What gate width minimizes the loss of an N-throw series FET switch, and how low does the loss get?

I am sizing the transistors of a GaN SPDT transmit-receive switch for a base station at 3.5 GHz in a 50 Ω system, and I would like a rule that covers N throws. In my model a transistor of gate width W is a resistance R_on = r/W when it is on and a capacitance cW when it is off. Widening the transistors lowers the resistance of the on arm, but it raises the capacitance that the N − 1 off arms hang on the common node. Where is the best compromise? Does it matter what the unused ports are connected to? I would like two separate derivations, with the assumptions of each.

Answer

Define the excess loss as L = 1/|S₂₁|² − 1. With the unused ports at RF ground, and to leading order in the small number (N − 1)ωrc, L is smallest when

((N − 1)ωcWZ₀)³ = 2(N − 1)ωrc,   (1)

and its minimum is

L₀ = (3/4)·(2(N − 1)ωrc)^(2/3).   (2)

The unused ports matter at this same order. If they end in matched loads, the minimum is larger by the factor ((N + 3)/(N − 1))^(1/3) and the best width is smaller by that factor. I derive (1) and (2) first from the chain matrix with calculus, then from a power balance with an inequality, and treat the terminations after that.

The circuit and the conventions

Port 1 is the common node, driven by a generator of real internal impedance Z₀. Port 2 is the selected throw, loaded by Z₀. The on arm is a resistance r/W in series between them. Each of the N − 1 off arms, with N ≥ 2, is a lossless capacitance cW from the common node to its own port, and until further notice an ideal short holds that port at RF ground. All arms have the same width W, and r and c do not depend on W. The elements are linear and lumped, and the circuit contains no others.

Voltages and currents are rms phasors with time dependence exp(jωt), where ω = 2πf. A travelling wave of voltage V therefore carries the power |V|²/Z₀. The insertion loss in decibels is 10 log₁₀(1 + L).

Normalize the resistance and the total off susceptance to Z₀:

ρ = r/(WZ₀),   b = (N − 1)ωcWZ₀.

The width cancels in their product,

ρb = k,   with k = (N − 1)ωrc.   (3)

Choosing W thus means choosing b > 0 at fixed k. With the abbreviation

ε = (2k)^(1/3),

the claims (1) and (2) read b = ε and L₀ = (3/4)ε².

Derivation 1: chain matrix and calculus

Describe each plane of the circuit by the column (V, Z₀I), with I flowing from port 1 toward port 2. A chain matrix gives the column at the input of an element from the column at its output. I write matrices row by row.

A shunt element of normalized admittance y leaves V unchanged and adds yV to Z₀I, so its matrix is [[1, 0], [y, 1]]. A series element of normalized resistance ρ leaves I unchanged and adds ρZ₀I to V, so its matrix is [[1, ρ], [0, 1]]. Seen from port 1 the off arms come first, which gives

T = [[1, 0], [y, 1]] · [[1, ρ], [0, 1]] = [[1, ρ], [y, 1 + yρ]].

The load imposes Z₀I₂ = V₂. The wave incident on port 1 is (V₁ + Z₀I₁)/2, and S₂₁ is V₂ divided by this wave. Hence 1/S₂₁ is half the sum of the four entries of T:

1/S₂₁ = 1 + ρ/2 + y(1 + ρ)/2.   (4)

Since det T = 1, the two-port is reciprocal and S₁₂ = S₂₁. The loss is the same for a signal going to the antenna on the common node as for one coming from it.

For grounded off arms y = jb. By (3), b(1 + ρ) = b + k, so

1/S₂₁ = 1 + k/(2b) + j(b + k)/2.

Taking the squared modulus and subtracting 1,

L = k/b + k²/(4b²) + (b + k)²/4.   (5)

Each of the three terms is strictly convex for b > 0, and their sum grows without bound both as b → 0 and as b → ∞. There is therefore one stationary point, and it is the global minimum. The derivative is

dL/db = −k/b² − k²/(2b³) + (b + k)/2,

and multiplying it by 2b³ shows that the optimum is the positive root of

b⁴ + kb³ − 2kb − k² = 0.   (6)

To solve this for small k, notice that the terms k/b and b²/4 of (5) are of the same order when b is of order k^(1/3). So put b = εu and k = ε³/2. Equation (5) becomes, with nothing dropped,

L = ε²p(u) + ε⁴q(u) + ε⁶/16,   (7)

p(u) = 1/(2u) + u²/4,   q(u) = 1/(16u²) + u/4.

The minimum lies where p′(u) + ε²q′(u) = 0, that is, where

(u³ − 1)/(2u²) + ε²(1/4 − 1/(8u³)) = 0.

At ε = 0 the root is u = 1. There p″(1) = 3/2 is not zero, so by the implicit function theorem the root moves smoothly with ε². With q′(1) = 1/8, its shift to first order is −ε²q′(1)/p″(1) = −ε²/12:

b_opt = ε(1 − ε²/12 + O(ε⁴)).   (8)

Because p is stationary at u = 1, this shift enters L first at order ε⁶. With p(1) = 3/4 and q(1) = 5/16,

L_min = (3/4)ε² + (5/16)ε⁴ + O(ε⁶).   (9)

The leading term of (8) is b³ = 2k, which is (1). The leading term of (9) is (2). The first relative corrections are −ε²/12 for the width and +5ε²/12 for the loss.

Derivation 2: power balance and the inequality of the means

This route starts again from the circuit and takes nothing from Derivation 1. The incident power has three places to go: the load, the on resistance, and back toward the generator. The capacitors and the shorts absorb no average power. Conservation of energy gives

P_inc = P_load + P_on + P_back.

Since |S₂₁|² = P_load/P_inc, the excess loss is the power that misses the load, measured in units of the power that reaches it:

L = P_on/P_load + P_back/P_load.   (10)

The first ratio needs no circuit solution. The same current flows through R_on and through the load, so their powers are in the ratio of their resistances:

P_on/P_load = R_on/Z₀ = ρ.

For the second ratio, let V_t be the voltage across the load. The current in the on arm is V_t/Z₀. The drop across that arm is then V_R = ρV_t, and the common node stands at (1 + ρ)V_t. The off arms together draw the current

I_C = j(b/Z₀)(1 + ρ)V_t.

By the substitution theorem, we may replace the on arm by a voltage source V_R, positive on the generator side, and the off arms by a current source that draws I_C from the node. No voltage or current changes. What remains is a plain through connection between two matched ends, driven by three sources, and superposition lets us take them one at a time.

The generator alone produces the incident wave and no reflection, because the through connection is matched.

The voltage source alone drives the two ends in series. Its voltage divides equally between them, so it sends the wave +V_R/2 back toward the generator.

The current source alone sees the two ends in parallel, an impedance Z₀/2. It sends the wave −I_C·Z₀/2 back toward the generator.

The backward wave is the sum of these contributions:

V_back = (V_t/2)·[ρ − jb(1 + ρ)].   (11)

The two parts of (11) are in quadrature, so their powers add:

P_back/P_load = ρ²/4 + b²(1 + ρ)²/4.

Insert both ratios in (10) and group the terms:

L = (ρ + b²/4) + [ρ²/4 + b²ρ(2 + ρ)/4].   (12)

The square bracket is positive, so L exceeds ρ + b²/4 at every width.

Now split ρ into two equal halves. The three positive numbers ρ/2, ρ/2 and b²/4 have the product (ρb)²/16 = k²/16, in which the width has cancelled. The arithmetic mean of three positive numbers is at least their geometric mean, so

ρ/2 + ρ/2 + b²/4 ≥ 3(k²/16)^(1/3) = (3/4)(2k)^(2/3).   (13)

Equality holds when the three numbers are equal, ρ/2 = b²/4. With ρ = k/b this condition is b³ = 2k.

It remains to show that the square bracket in (12) does not change these leading results. At the width of equality, b = ε and ρ = ε²/2, and the bracket equals 5ε⁴/16 + ε⁶/16. The minimum of L cannot exceed the value of L at this particular width, and by (12) and (13) it lies above (3/4)ε². For every k > 0, therefore,

(3/4)ε² < L_min ≤ (3/4)ε² + (5/16)ε⁴ + ε⁶/16.   (14)

The ratio of the two bounds tends to 1 as ε → 0, which proves (2).

The same bounds locate the optimum. For any width write b = εu, so that ρ = ε²/(2u). The amount by which the left side of (13) exceeds the right side then factorizes:

ρ + b²/4 − (3/4)ε² = ε²(u − 1)²(u + 2)/(4u).   (15)

At the optimum this amount cannot be larger than the gap between the bounds in (14). Since (u + 2)/u > 1, it follows that

|b_opt/ε − 1| < (ε/2)·√(5 + ε²).   (16)

The right side vanishes as ε → 0, which proves (1).

The two routes also agree before any expansion: substituting ρ = k/b in (12) reproduces (5).

What follows from the result

Solving (1) for the width gives

W₀ = (1/Z₀)·[2r/((N − 1)²ω²c²)]^(1/3).   (17)

The impedance level sets the width, but it is absent from the minimum loss, because (5) contains no parameter other than k. The transistor enters that minimum through the product rc. Doubling the frequency, or doubling the number of off arms, multiplies L₀ by 2^(2/3) = 1.59 and divides W₀ by the same factor.

The equality condition of (13) says how the loss is shared at the optimum. To leading order, two thirds of it is heat in the on arm and one third is reflection from the off capacitance.

By (15), a width uW₀ has the leading-order loss

L/L₀ = 1 + (u − 1)²(u + 2)/(3u).

Half the optimum width costs a factor 17/12 in excess loss, and twice the optimum width costs a factor 5/3.

The lower bound in (14) holds at any k, so it gives a necessary condition for meeting a loss budget. For some width to reach L ≤ L_b, the transistor must satisfy

rc < (4L_b/3)^(3/2)/(2(N − 1)ω).   (18)

If the unused ports are not grounded

Let each unused port end in a resistance τZ₀, so that τ = 0 is the short used so far and τ = 1 is a matched load. Write n = N − 1. Each off arm is now a capacitance in series with a resistance, and the n arms together have the normalized admittance

y = jb/(1 + jτb/n).

With Δ = 1 + τ²b²/n², its real part and squared modulus are

g = τb²/(nΔ),   |y|² = b²/Δ.

In Derivation 1, equation (4) holds for any y, and its squared modulus gives

L = ρ + ρ²/4 + (1 + ρ)(1 + ρ/2)g + (1 + ρ)²|y|²/4.   (19)

In Derivation 2, the balance gains a further entry, the power absorbed in the terminations. The node voltage is (1 + ρ)V_t, so this power is g(1 + ρ)² times P_load. In (11), jb is replaced by y. The balance becomes

L = ρ + g(1 + ρ)² + |ρ − y(1 + ρ)|²/4,

and multiplying out the last term gives (19) again.

The conductance g is of order b², the same order as the reflection b²/4, so it belongs in the leading result. Define

κ = 1 + 4τ/(N − 1).

Equation (19) implies L ≥ k/b + κb²/(4Δ), where b²/Δ increases with b. At b = ε the loss is of order ε², so at the optimum neither of these two terms can be of larger order. This confines u = b/ε to a fixed interval, away from zero, as ε → 0 at fixed N and τ. On that interval (19) gives

L = ε²[1/(2u) + κu²/4] + O(ε⁴).

The bracket is smallest at u³ = 1/κ. To leading order, then,

W_opt = W₀/κ^(1/3),   L_min = κ^(1/3)·L₀.   (20)

For matched loads κ = (N + 3)/(N − 1), the factor quoted at the top. For an SPDT with a matched unused port κ = 5 and κ^(1/3) = 1.71. The leading-order loss at that optimum is 2/3 heat in the on arm, 4/15 power delivered to the unused port and 1/15 reflection. Equations (1) and (2) are recovered when 4τ ≪ N − 1.

Numbers for your switch

Take a model transistor with the assumed values r = 2 Ω·mm and c = 0.25 pF/mm, so that rc = 500 fs. The figures below belong to this model; for a particular GaN process, insert its own r and c.

For N = 2 at 3.5 GHz, k = 0.0110 and ε = 0.280. With the unused port grounded, (17) gives W₀ = 1.02 mm. At that width R_on = 1.96 Ω and the off capacitance is 0.255 pF. Equation (2) gives L₀ = 0.0589, or 0.248 dB.

Solving the quartic (6) numerically gives W_opt = 1.01 mm, and (5) then gives L_min = 0.06082, or 0.256 dB. This lies between the bounds (14), which are 0.05887 and 0.06083. For the same transistor with more throws, all unused ports grounded:

N = 2: ε = 0.280, W₀ = 1.02 mm, W_opt = 1.01 mm, L₀ = 0.0589, L_min = 0.0608 (0.256 dB)

N = 4: ε = 0.404, W₀ = 0.490 mm, W_opt = 0.484 mm, L₀ = 0.122, L_min = 0.131 (0.535 dB)

N = 8: ε = 0.536, W₀ = 0.279 mm, W_opt = 0.272 mm, L₀ = 0.215, L_min = 0.243 (0.943 dB)

Suppose the budget for the SPDT is 0.2 dB. Condition (18) requires rc < 358 fs, so the model transistor misses that budget at every width.

With the unused port of the SPDT matched, (20) gives a width of 0.596 mm and an excess loss of 0.101. Minimizing (19) numerically gives 0.603 mm and 0.104, or 0.432 dB. Keeping the width W₀ in this circuit would raise the loss to 0.555 dB.

Adding throws, or matching the unused port, moves the minimum to a narrower gate and a higher loss, and even the grounded SPDT stays above the 0.2 dB budget at every width. The curves show the insertion loss of the model transistor at 3.5 GHz and Z₀ = 50 Ω, from (5) for grounded unused ports and from (19) for the matched one. They draw together at small W, where the on resistance dominates, and separate at large W, where the off arms take over.

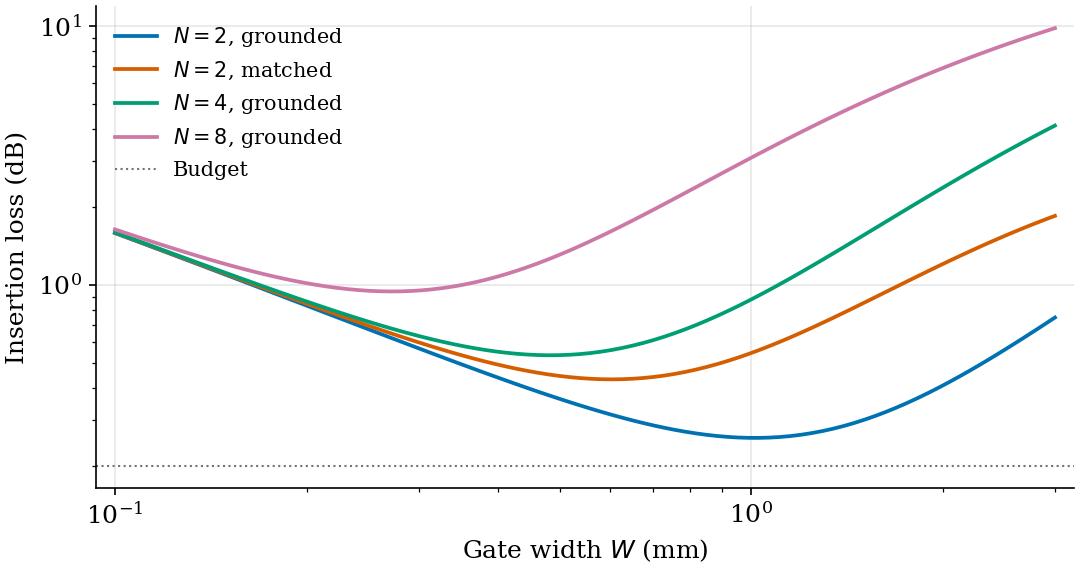

What each route assumes

Both routes rest on the same circuit: linear lumped elements, a single frequency, the same real Z₀ at both ports, equal widths, and the scalings r/W and cW with no width-independent part. The scalings are what make ρb a constant. For (1) and (2), both routes also need grounded unused ports and ε² ≪ 1. Their agreement checks the algebra, and the circuit remains a premise of both.

Both assume that nothing tunes out the off capacitance. A lossless shunt inductor resonating with the grounded off arms would make y = 0 at the working frequency. Equation (4) would then give L = ρ + ρ²/4, which falls steadily with W and has no minimum at finite width.

Derivation 1 assumes that the switch is a cascade of a shunt and a series two-port, each obeying Kirchhoff's laws. It treats W as a continuous variable, so that L can be differentiated, and it uses convexity to identify the stationary point with the global minimum. It needs no account of where the lost power goes. It yields the complex S₂₁, including the phase lag arctan[(b + k)/(2 + ρ)], which is 0.141 rad for the grounded model SPDT at W_opt. It also yields the optimum at any k through (6), and the correction terms in (8) and (9).

Derivation 2 assumes conservation of average power with a complete list of the absorbing elements, which is why resistive terminations add an entry to it. It needs the on arm and the load to carry the same current, and it needs linearity and matched ends for the superposition that gives the backward wave. It takes no derivative, so its lower bound L > L₀ holds for every allowed width, even if W is restricted to a whole number of gate fingers. Its upper bound assumes that the width W₀ is available. It yields the division of the loss into heat and reflection, and the bounds (14) and (16), valid for every k > 0.